# Planar all-spin-one graphs count edge three-colourings

## 1. Premises and conventions

- Angular momenta are in units of $\hbar$. Clebsch–Gordan coefficients and $3j$ symbols have Condon–Shortley phases.
- Cartesian indices take the values $x,y,z$ and are summed when repeated, and $\varepsilon_{xyz}=1$.
- $G$ is a closed cubic graph: three edge ends meet at each of its $V$ nodes, and no end is free. It has $E=\frac{3}{2}V$ edges, so $V$ is even.
- Every edge carries $j=1$. Every node carries a cyclic order of its three edge ends.

A node stands for a $3j$ symbol with its columns in that order. An edge carries the projection $m$ at one end, $-m$ at the other, and the phase $(-1)^{1-m}$. This phase is even in $m$, so edges need no direction. The value of the graph is

$$
W(G)=\sum_{\{m\}}\ \prod_{\text{edges}}(-1)^{1-m}\prod_{\text{nodes}}\begin{pmatrix}1&1&1\\ m_1&m_2&m_3\end{pmatrix}. \tag{1}
$$

A *proper edge three-colouring* gives each edge one of the labels $x,y,z$, so that the three labels at every node differ. Let $T(G)$ be the number of these colourings. Colourings that differ by a permutation of the labels are counted separately.

**Claim.** If $G$ is planar, then $|W(G)|=T(G)/6^{V/2}$.

## 2. The node in a Cartesian basis

On Cartesian vectors the spin-one matrices are $(l_k)_{ab}=-i\varepsilon_{kab}$. The eigenvectors of $l_z$ with Condon–Shortley phases are

$$
\mathbf e_{\pm1}=\mp\frac{\hat{\mathbf x}\pm i\hat{\mathbf y}}{\sqrt2},\qquad \mathbf e_0=\hat{\mathbf z}.
$$

They are orthonormal and obey $\mathbf e_m^*=(-1)^m\mathbf e_{-m}$. The matrix $U_{am}=(\mathbf e_m)_a$ is therefore unitary.

The $3j$ symbol is a rotation-invariant trilinear form on three spin-one spaces, and its squared components sum to 1. The product $1\otimes1\otimes1$ contains total spin zero once, because the first two spins must couple to 1 to cancel the third. Any two invariant forms are thus proportional.

The triple product $\mathbf e_{m_1}\cdot(\mathbf e_{m_2}\times\mathbf e_{m_3})$ is such a form. Since $U$ is unitary, its squared moduli sum to $\varepsilon_{abc}\varepsilon_{abc}=6$. The constant of proportionality has modulus $1/\sqrt6$.

One component fixes the phase. From $\mathbf e_0\times\mathbf e_{-1}=i\,\mathbf e_{-1}$ and $\mathbf e_1\cdot\mathbf e_{-1}=-1$,

$$
\mathbf e_1\cdot(\mathbf e_0\times\mathbf e_{-1})=-i,\qquad
\begin{pmatrix}1&1&1\\1&0&-1\end{pmatrix}=-\frac{\langle 1\,1,1\,0|1\,1\rangle}{\sqrt3}=-\frac1{\sqrt6}.
$$

Hence

$$
\begin{pmatrix}1&1&1\\ m_1&m_2&m_3\end{pmatrix}=-\frac{i}{\sqrt6}\,\varepsilon_{abc}\,U_{am_1}U_{bm_2}U_{cm_3}. \tag{2}
$$

Reversing the cyclic order at a node changes its sign.

## 3. The graph as a signed count

Insert (2) at every node of (1). Each edge collects one factor $U$ from each end. Its projection sum is

$$
\sum_m(-1)^{1-m}U_{am}U_{b,-m}=-\sum_mU_{am}U_{bm}^*=-\delta_{ab}. \tag{3}
$$

Each edge now carries a single Cartesian index. The phases from nodes and edges multiply to

$$
(-i)^V(-1)^E=(-1)^{V/2}(-1)^{V+V/2}=1.
$$

Therefore

$$
W(G)=\frac{P(G)}{6^{V/2}},\qquad P(G)=\sum_{\text{edge labels}}\ \prod_{\text{nodes}}\varepsilon_{abc}. \tag{4}
$$

A term of $P$ vanishes if two labels at some node coincide. The surviving terms are the proper colourings, and each contributes a sign $s=\pm1$. Thus $|P|\le T$ for any closed cubic graph, planar or not.

## 4. In the plane all signs agree

Draw $G$ in the plane without crossings, and read every node counterclockwise. Fix one proper colouring.

**Step 1: pair the nodes.** Each node lies on one $z$ edge. The $V/2$ edges labelled $z$ therefore split the nodes into pairs, and $s$ is a product of one factor per $z$ edge.

**Step 2: find the factor.** Deform the drawing so that a given $z$ edge is horizontal, with an upper and a lower leg at each end. The counterclockwise order is ($z$, upper, lower) at the left end and ($z$, lower, upper) at the right end. There are two cases.

- *Touching:* the two $x$ legs lie on the same side. The factor is $\varepsilon_{zxy}\varepsilon_{zyx}=-1$.
- *Crossing:* the two $x$ legs lie on opposite sides. The two symbols are equal, and the factor is $+1$.

If $n_\times$ of the $z$ edges are of the crossing kind, then

$$
s=(-1)^{V/2-n_\times}. \tag{5}
$$

**Step 3: form curves.** Each node meets two edges labelled $x$ or $z$. These edges therefore form disjoint simple closed curves, the $xz$ family. The edges labelled $y$ or $z$ likewise form a $yz$ family. Since the drawing has no crossings, the two families meet along the $z$ edges and nowhere else.

Pull the two curves apart within a thin strip around each $z$ edge. At a touching edge they separate. At a crossing edge they exchange sides and keep one transverse intersection. The two families then intersect in $n_\times$ points.

**Step 4: count the intersections.** By the Jordan curve theorem each $xz$ curve has an inside and an outside. A closed $yz$ curve enters that inside as often as it leaves. Each pair of curves thus intersects an even number of times, and $n_\times$ is even.

By (5), every colouring has the same sign $s=(-1)^{V/2}$. Equation (4) becomes

$$
\boxed{\,W(G)=(-1)^{V/2}\,\frac{T(G)}{6^{V/2}}\,} \tag{6}
$$

for a closed planar cubic graph with $j=1$ on every edge and counterclockwise nodes. If $r$ nodes are read clockwise, the right side gains a factor $(-1)^r$. This proves the claim.

## 5. Counting the colourings

**Theta graph.** Two nodes are joined by three edges, so $T=3!=6$.

**Tetrahedron.** Draw one node inside the triangle formed by the other three. Its three edges can be coloured in $3!$ ways. Each side of the triangle meets two of them and must take the remaining colour. The result is proper at the outer nodes, so $T=6$.

Number the inner edges 1, 2, 3 counterclockwise, and the sides opposite to them 4, 5, 6. The counterclockwise node orders are $(123)$, $(156)$, $(426)$, $(453)$. With these orders, (1) is the defining sum of the $6j$ symbol, so

$$
\begin{Bmatrix}1&1&1\\1&1&1\end{Bmatrix}=\frac{6}{6^2}=\frac16. \tag{7}
$$

**Prisms.** The $n$-prism consists of two concentric rings of $n$ nodes joined by $n$ spokes, so $V=2n$. Let $(a,b)$ be the colours of an outer ring edge and the inner edge beside it. The number of ways to pass one spoke and reach $(a',b')$ is

$$
M_{ab,a'b'}=\sum_k|\varepsilon_{kaa'}\,\varepsilon_{kbb'}|.
$$

Closing the rings gives $T_n=\operatorname{Tr}M^n$. The matrix $M$ splits into blocks.

- If $a=b$, the spoke takes either of the other two colours, and $a'=b'$ is the remaining one. This $3\times3$ block has zeros on the diagonal and ones elsewhere. Its eigenvalues are $2,-1,-1$.
- If $a\ne b$, the spoke takes the third colour, which forces $(a',b')=(b,a)$. The six such states form three exchanged pairs, each with eigenvalues $+1,-1$.

Summing the $n$th powers of the eigenvalues gives

$$
T_n=2^n+3+5(-1)^n. \tag{8}
$$

The case $n=3$ is the triangular prism, and $n=4$ is the cube. With counterclockwise nodes, (6) gives:

| Graph | $V$ | $T$ | $W$ |
|---|---|---|---|
| theta | 2 | 6 | $-1$ |
| tetrahedron | 4 | 6 | $1/6$ |
| triangular prism | 6 | 6 | −1/36 |
| cube | 8 | 24 | 1/54 |

## 6. Cancellation in the 9j symbol

The $9j$ symbol is the sum, over a $3\times3$ array of projections, of the product of three row and three column $3j$ symbols. Its graph is $K_{3,3}$: each row node is joined to each column node.

To reach the form (1), reverse the projections in the three column symbols. Each reversal gives $(-1)^{1+1+1}$, for a total of $-1$. The nine edge phases multiply to $(-1)^{9-\sum m}=-1$, since the projections in each row sum to zero. The two signs cancel, so the all-ones $9j$ symbol equals $W(K_{3,3})$.

A proper colouring is a $3\times3$ Latin square in $x,y,z$. The first row can be chosen in 6 ways. The second is one of its two nontrivial cyclic shifts, and the third is then fixed. Hence $T$ = 12.

Exchange the first two rows of a square. The product of the row signs is unchanged, while each of the three column signs flips. This pairs every colouring with one of opposite sign, so

$$
\begin{Bmatrix}1&1&1\\1&1&1\\1&1&1\end{Bmatrix}=\frac{6-6}{6^3}=0. \tag{9}
$$

Since $T\ne0$, the planarity premise cannot be dropped from (6).

## 7. Orbit–orbit coupling of two p electrons

Take two equivalent $p$ electrons in $LS$ coupling, with Cartesian orbital product states $|ab\rangle$. The three states

$$
|d\rangle=\frac1{\sqrt2}\,\varepsilon_{dab}\,|ab\rangle
$$

are orthonormal and transform as a vector, so they have $L=1$. They are antisymmetric under exchange, so the Pauli principle pairs them with the spin triplet: this is the $^3P$ term. The six symmetric states have $L=0$ or $2$ and give $^1S$ and $^1D$.

The scalar $K=\mathbf l_1\cdot\mathbf l_2$ is two nodes joined by an edge:

$$
\langle ab|K|a'b'\rangle=-\varepsilon_{kaa'}\,\varepsilon_{kbb'}. \tag{10}
$$

**The term value is a tetrahedron.** By Schur's lemma, $K$ is a constant $\kappa$ within $^3P$. Tracing over $d$ gives

$$
3\kappa=-\tfrac12\,\varepsilon_{dab}\,\varepsilon_{da'b'}\,\varepsilon_{kaa'}\,\varepsilon_{kbb'}.
$$

Number the edges $d,a,b,k,b',a'$ as 1 to 6. The nodes are $(123)$, $(165)$, $(426)$, $(435)$, which is the tetrahedron of Section 5 with two nodes reversed. The contraction is therefore $+T_{\rm tet}$, and

$$
\kappa=-\frac{T_{\rm tet}}6=-1. \tag{11}
$$

**The moments are prisms.** The trace of $K^n$ over the nine orbital states chains $n$ copies of (10) into an $n$-prism. The nodes of one ring are read clockwise, so $r=n$, and this sign cancels $(-1)^{V/2}$. The $n$ minus signs of (10) remain:

$$
\operatorname{Tr}K^n=(-1)^nT_n. \tag{12}
$$

Independently, $K=\tfrac12[L(L+1)-4]$ has the values $-2,-1,+1$ for $L=0,1,2$, with multiplicities $1,3,5$. These reproduce (8) and (12). The $n$-independent term of (8) is the contribution of $^3P$.

The number of colourings $T_n=|\operatorname{Tr}K^n|$ is plotted against $n$, with the even and odd branches of (8) drawn as continuous curves. The points are $6^n|W|$ for the $n$-prism, summed directly from the $3j$ symbols in (1), and they fall alternately on the two branches, as (6) requires. With growing $n$ both branches approach $2^n$, the contribution of $^1S$ alone.

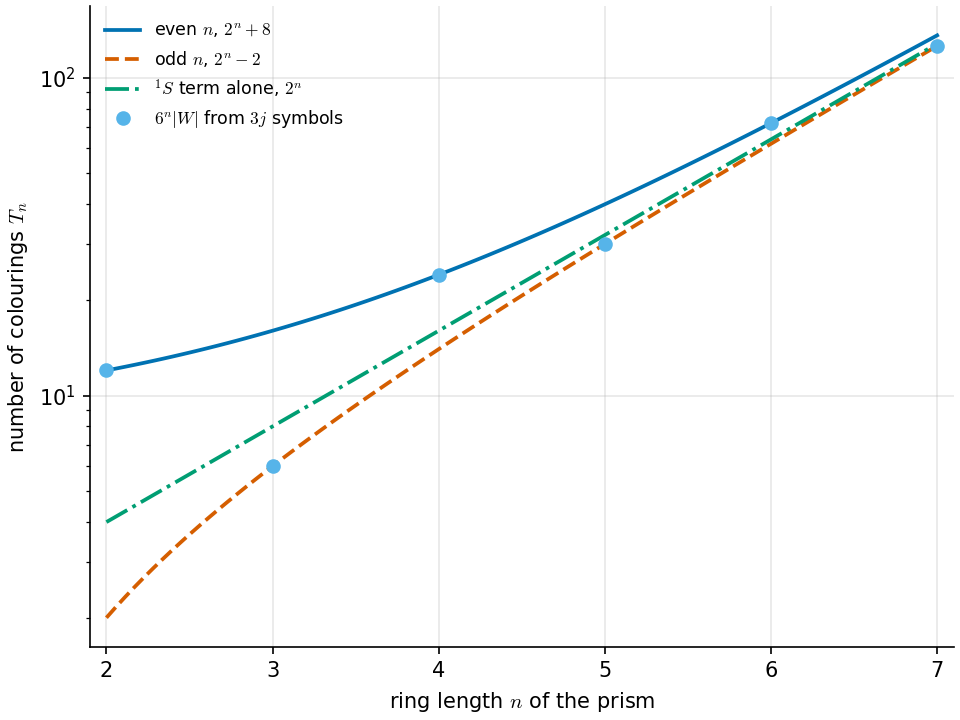

**The vector coupling is the 9j graph.** Within $^3P$,

$$
\langle d|(\mathbf l_1\times\mathbf l_2)_f|d'\rangle=-\tfrac12\,\varepsilon_{dab}\,\varepsilon_{fkk'}\,\varepsilon_{d'a'b'}\,\varepsilon_{aka'}\,\varepsilon_{bk'b'}.
$$

This is an invariant tensor of rank three, so by Section 2 it equals $\lambda\,\varepsilon_{dfd'}$. Contracting with $\varepsilon_{dfd'}$ supplies the sixth node of $K_{3,3}$. Then $6\lambda=-\tfrac12P(K_{3,3})=0$, so $\mathbf l_1\times\mathbf l_2$ has no matrix elements within the term.

## 8. Numerical illustration: carbon 2p²

Model the orbit–orbit coupling of the two $2p$ electrons of carbon by $H=A\,\mathbf l_1\cdot\mathbf l_2$, with an assumed strength $A$ = 0.02 meV. The energies below belong to this model.

By (11), the 6 colourings of the tetrahedron shift the $^3P$ term by

$\Delta E({}^3P)=-A\,T_{\rm tet}/6$ = −0.0200 meV.

The shifts of $^1S$ and $^1D$ are $-2A$ = −0.0400 meV and $+A$ = 0.0200 meV.

By (12), the 24 colourings of the cube fix the fourth moment of the shifts over the nine orbital states:

$\left(\tfrac19\operatorname{Tr}H^4\right)^{1/4}=A\,(T_4/9)^{1/4}$ = 0.0256 meV.

Averaging the fourth powers of the three term shifts with weights $2L+1$ and taking the fourth root gives the same 0.0256 meV. The $^3P$ term supplies the fraction $3\kappa^4/T_4$ = 0.125 of this moment.